\textbf{Lecturer:} Model $N\gg1$ atoms of $^{88}$Sr in a lossless cavity as two-level systems with dimensionless collective spin $S=N/2$ and the Lipkin--Meshkov--Glick Hamiltonian
\begin{equation}
H=-hS_z-\frac{J}{N}S_x^2,
\end{equation}
with drive $h>0$ and cavity-mediated coupling $J>0$. Numerical energies are quoted as frequencies, $E/2\pi\hbar$. Here are data made for this exercise, with independent standard errors: at $h=(10.00\pm0.02)$~kHz the two lowest excitation energies are $\Delta_1=(230\pm2)$~Hz and $\Delta_2=(679\pm3)$~Hz. Find $J$, $N$, the minimum gap and the annealing time.

\textbf{Student:} Two lines can't count atoms. Near the pole $S_z=S$, I put $S_x=\sqrt S\,x$ and $S_y=\sqrt S\,p$, so $[x,p]=iS_z/S\simeq i$. That gives an oscillator independent of $N$.

\textbf{Lecturer:} Expand $S_z=\sqrt{S(S+1)-S_x^2-S_y^2}$ further, keeping $x^4$ and dropping constants:
\begin{equation}
H\simeq\frac h2p^2+\frac{h-J}{2}x^2+\frac{h}{4N}x^4 .
\end{equation}
For fixed $h>J$ and $N\to\infty$ you are right: the levels are equidistant, with gap $\sqrt{h(h-J)}$. But then $\Delta_2/\Delta_1=2$, whereas the data give $2.95$. Substitute $x=(2N)^{1/6}y$:
\begin{equation}
H\simeq\epsilon\left(-\partial_y^2+\lambda y^2+y^4\right),\quad
\epsilon=\frac{h}{2(2N)^{1/3}},\quad
\lambda=\Bigl(1-\frac Jh\Bigr)(2N)^{2/3}.
\end{equation}
We work to leading order in $N$ at fixed $\lambda$. Then $\Delta_k=\epsilon g_k(\lambda)$, where $g_k$ is the $k$th excitation energy of the bracketed operator. Gaps are of order $JN^{-1/3}$ within a window $|h-J|\sim JN^{-2/3}$.

\textbf{Student:} So a small $\Delta_1$ could mean either many atoms or a different $\lambda$.

\textbf{Lecturer:} The ratio separates them. Diagonalising numerically in an oscillator basis and solving $g_2/g_1=\Delta_2/\Delta_1$ gives $\lambda=-2.01$ and $g_1=1.57$, hence $\epsilon=\Delta_1/g_1=146$~Hz. Therefore
\begin{equation}
N=\frac12\Bigl(\frac{h}{2\epsilon}\Bigr)^3=1.99 \times 10^{4},\qquad
J=h\bigl[1-\lambda(2N)^{-2/3}\bigr]=10.02~\mathrm{kHz}.
\end{equation}

\textbf{Student:} And the smaller gap, $\Delta_1$, limits the ramp.

\textbf{Lecturer:} No. The parity $e^{i\pi(S-S_z)}$, which sends $y$ to $-y$, commutes with $H$ at every $h$. A ramp starting in the even ground state cannot reach the odd level 1, so the relevant gap is $\Delta_2$. Numerically, $g_2$ has its minimum $g_*=3.65$ at $\lambda_*=-3.96$. Since $h\simeq J$ in the window,
\begin{equation}
\Delta_{\min}=\frac{g_*J}{2(2N)^{1/3}}=535~\mathrm{Hz}.
\end{equation}
Take the ramp $h=2J(1-t/\tau)$, for which $|\dot\lambda|=2(2N)^{2/3}/\tau$ in the window. First-order adiabatic perturbation theory gives level 2 an amplitude of modulus
\begin{equation}
\frac{\hbar\,|\langle2|\dot H|0\rangle|}{\Delta_2^2}
=\frac{8N\hbar}{J\tau}\,\frac{|\langle2|y^2|0\rangle|}{g_2^2}.
\end{equation}
The last fraction peaks at $A=0.0768$ as $\lambda$ varies. Adiabaticity thus requires $\tau\gg N\hbar/J$, and limiting the amplitude to $\eta=0.1$ takes
\begin{equation}
\tau=\frac{8AN\hbar}{\eta J}=1.95~\mathrm{s}.
\end{equation}

\textbf{Student:} All three data are better than one percent. Surely the answers are too?

\textbf{Lecturer:} Linearise. Write $u_k=\delta\Delta_k/\Delta_k$, $u_h=\delta h/h$ and $s_k=d\ln g_k/d\lambda$. The Hellmann--Feynman theorem gives $s_k=(\langle y^2\rangle_k-\langle y^2\rangle_0)/g_k$, here $s_1=0.390$ and $s_2=0.176$. Eliminating $\delta\lambda$ from $u_k=\delta\epsilon/\epsilon+s_k\,\delta\lambda$ leaves
\begin{equation}
\frac{\delta\epsilon}{\epsilon}=\frac{s_1u_2-s_2u_1}{s_1-s_2}.
\end{equation}
To leading order $\delta J/J=u_h$, so
\begin{equation}
\frac{\delta N}{N}=3u_h-3\frac{\delta\epsilon}{\epsilon},\quad
\frac{\delta\Delta_{\min}}{\Delta_{\min}}=\frac{\delta\epsilon}{\epsilon},\quad
\frac{\delta\tau}{\tau}=2u_h-3\frac{\delta\epsilon}{\epsilon}.
\end{equation}
Adding the contributions of $u_1$, $u_2$ and $u_h$ in quadrature gives standard errors of $0.20$\% for $J$, $1.1$\% for $\Delta_{\min}$, $3.3$\% for $N$ and $3.2$\% for $\tau$.

\textbf{Student:} The factor three comes from inverting a cube root. Then no other drive can help.

\textbf{Lecturer:} The three stays, but the weights change. At $\lambda_*$ we have $s_2=0$, so $\delta\epsilon/\epsilon=u_2$. The same relative errors in the data would there fix $N$ to $1.5$\%.

The plot below shows the standard error of $N$ against the relative error of $\Delta_2$, at the measured $\lambda$ and at $\lambda_*$, with the errors of $\Delta_1$ and $h$ held at $0.87$\% and $0.20$\%. At the measured $\lambda$ even an exact $\Delta_2$ would leave $2.2$\%, mostly from $\Delta_1$. At $\lambda_*$ the error of $\Delta_1$ drops out, and the floor is the $0.60$\% set by the drive alone.

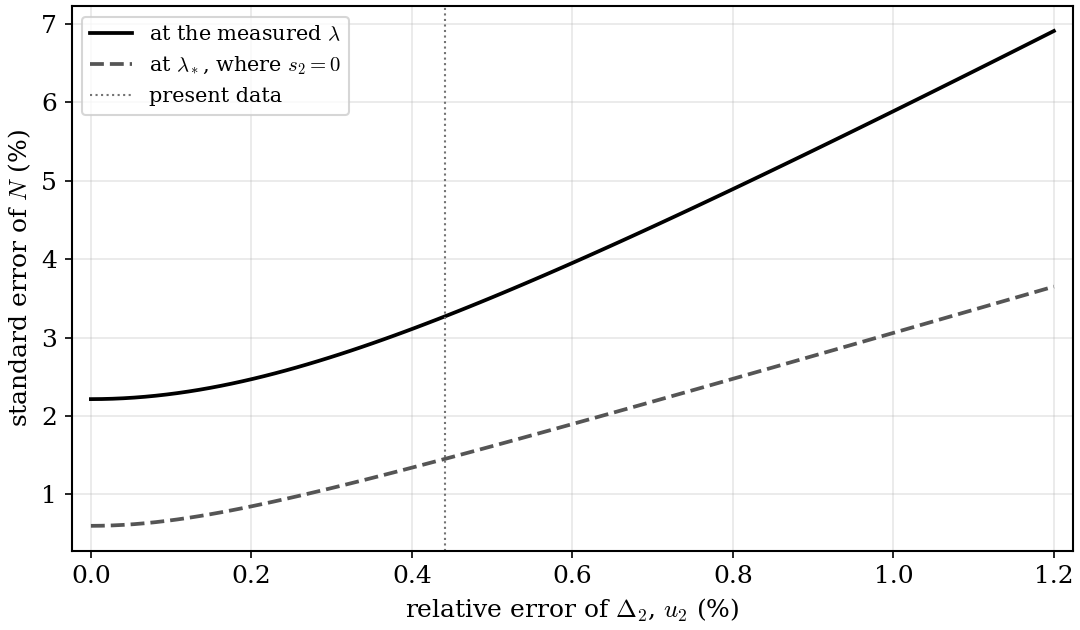

